# Zero-fail bound for dropping a duplicate gain test

A GaAs amplifier is tested twice for gain. Call the duplicate test B and all remaining tests A. A *unique fail* passes A and fails B; let $p$ be the probability of failing B, given that A is passed. The *escape rate* is the fraction of shipped parts that are bad: $e_{AB}$ with B, $e_A$ without it.

The premises are:

- Parts are independent and come from one unchanging process, in the study and in later production.
- Removing B changes neither the parts nor the outcomes of A.
- A number $n$ of parts that pass A, fixed in advance, is run through B. We drop B if none fails.

## A two-state model

An amplifier has low gain (is bad) with probability $q$ and is otherwise good. Good parts pass both tests. A bad part passes A with probability $m$ and, having done so, passes B with probability $s$. The joint probabilities are:

| State | Fails A | Unique fail | Passes both |
|---|---|---|---|
| Good | 0 | 0 | $1-q$ |
| Bad | $q(1-m)$ | $qm(1-s)$ | $qms$ |

Normalising to the parts that pass gives

$$p=\frac{qm(1-s)}{1-q+qm},\qquad e_A=\frac{qm}{1-q+qm},\qquad e_{AB}=\frac{qms}{1-q+qms}.$$

Dropping B therefore adds the escape rate

$$\Delta=e_A-e_{AB}=p\,(1-e_{AB}).$$

If $k$ of the $n$ parts are bad, all pass B with probability $s^k$. Since $p=e_A(1-s)$, the binomial theorem gives the zero-fail probability

$$P_0=\sum_{k=0}^{n}\binom{n}{k}e_A^k(1-e_A)^{n-k}s^k=(1-p)^n.$$

## The general bound

Now allow any process obeying the premises, with a fraction $b$ of unique fails truly bad; the model has $b=1$. Then $e_A=pb+(1-p)e_{AB}$, so

$$\Delta=p\,(b-e_{AB})\le p.$$

Independence again gives $P_0=(1-p)^n$, which decreases with $p$. Choose a risk $0<d<1$ and solve $P_0=d$:

$$\boxed{p_u=1-d^{1/n}}$$

If $\Delta\ge p_u$, then $p\ge p_u$ and $P_0\le d$. Zero unique fails thus establish **$\Delta<p_u$ with confidence $1-d$**, meaning that a process violating the bound passes the study with probability at most $d$.

With $L=-\ln d$,

$$p_u=1-e^{-L/n}<\frac{L}{n},\qquad \lim_{n\to\infty}np_u=L.$$

At 95% confidence, $L=2.996$, so $p_u$ lies below $3/n$ and is about $3/n$ for large $n$.

## Numbers

For $n=3000$ and $d=0.05$, the bound is 998.1 parts per million (ppm), against $3/n$ = 1000 ppm.

Assume the model values $q=0.02$ and $s=0.1$. The model reaches $p=p_u$ at

$$m_*=\frac{p_u(1-q)}{q(1-s-p_u)}.$$

The table gives the model's results at $m_*$ and at two assumed values of $m$.

| $m$ | $p$ (ppm) | $\Delta$ (ppm) | $P_0$ |
|---|---|---|---|
| 0.01 | 183.6 | 183.6 | 0.576 |
| $m_*$ = 0.0544 | 998.1 | 998.0 | 0.0500 |
| 0.1 | 1833.0 | 1832.6 | 0.00407 |

The last process violates the bound and passes the study with probability below $d$, as the general statement requires.

## Consequences

**The bound cannot be lowered.** For $s=0$ the model has $\Delta=p$. Any smaller limit $p'<p_u$ is violated by the process with $p=p'$, which passes with probability $(1-p')^n>d$.

**The bound limits the added escapes, not the total.** For $s=1$, B misses every bad part that A misses, so $p=0$ and the study passes with certainty. Yet $m=0.1$ gives $e_A$ = 2037 ppm, above $p_u$.

Compared with a test B that catches most of the bad parts missed by A ($s=0.1$), one that catches half ($s=1/2$) or none ($s=1$) lets the study pass more often, although $e_A$ is the same at each $m$. The plot shows $P_0$ against $m$ for these three cases, with $n=3000$ and $q=0.02$. For $s=0.1$ the curve falls through the risk $d=0.05$ at $m_*=0.0544$, for $s=1/2$ it does so only at a larger $m$, and for $s=1$ it stays at 1 however many bad parts escape.

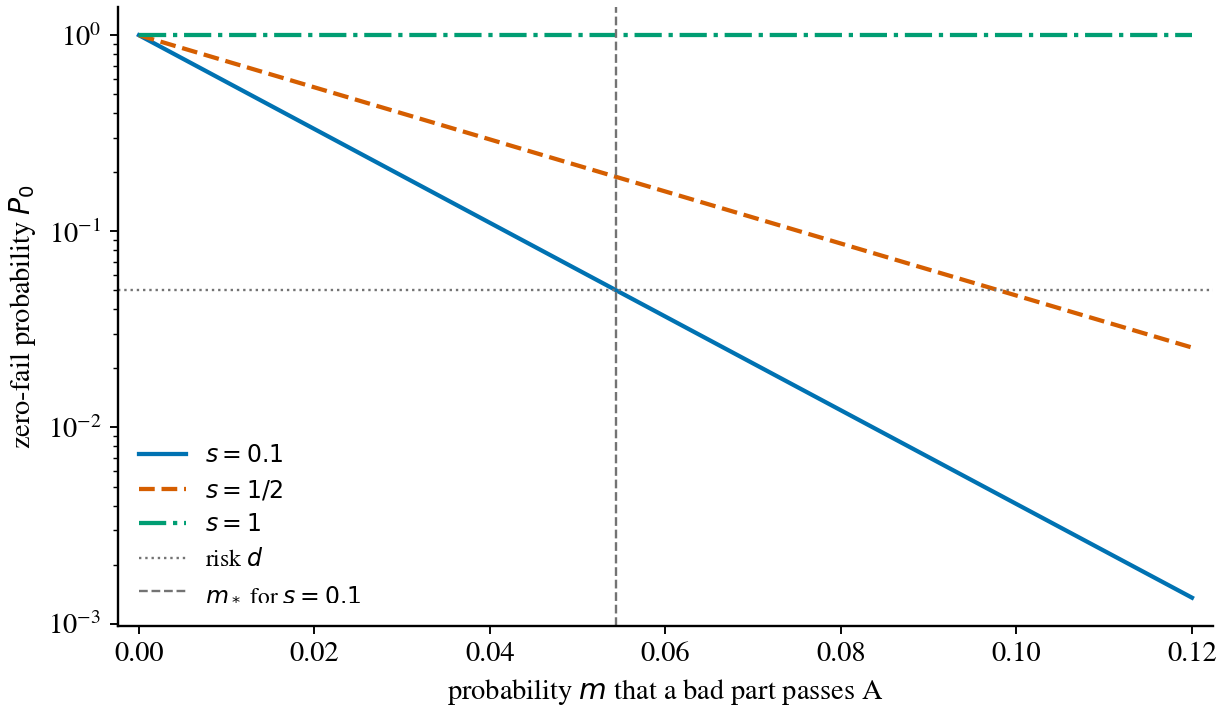

**A target fixes the sample size.** Requiring $p_u\le p_t$ gives $n\ge\ln d/\ln(1-p_t)$. A target $p_t$ of 100 ppm at the same confidence needs 29956 parts without a unique fail.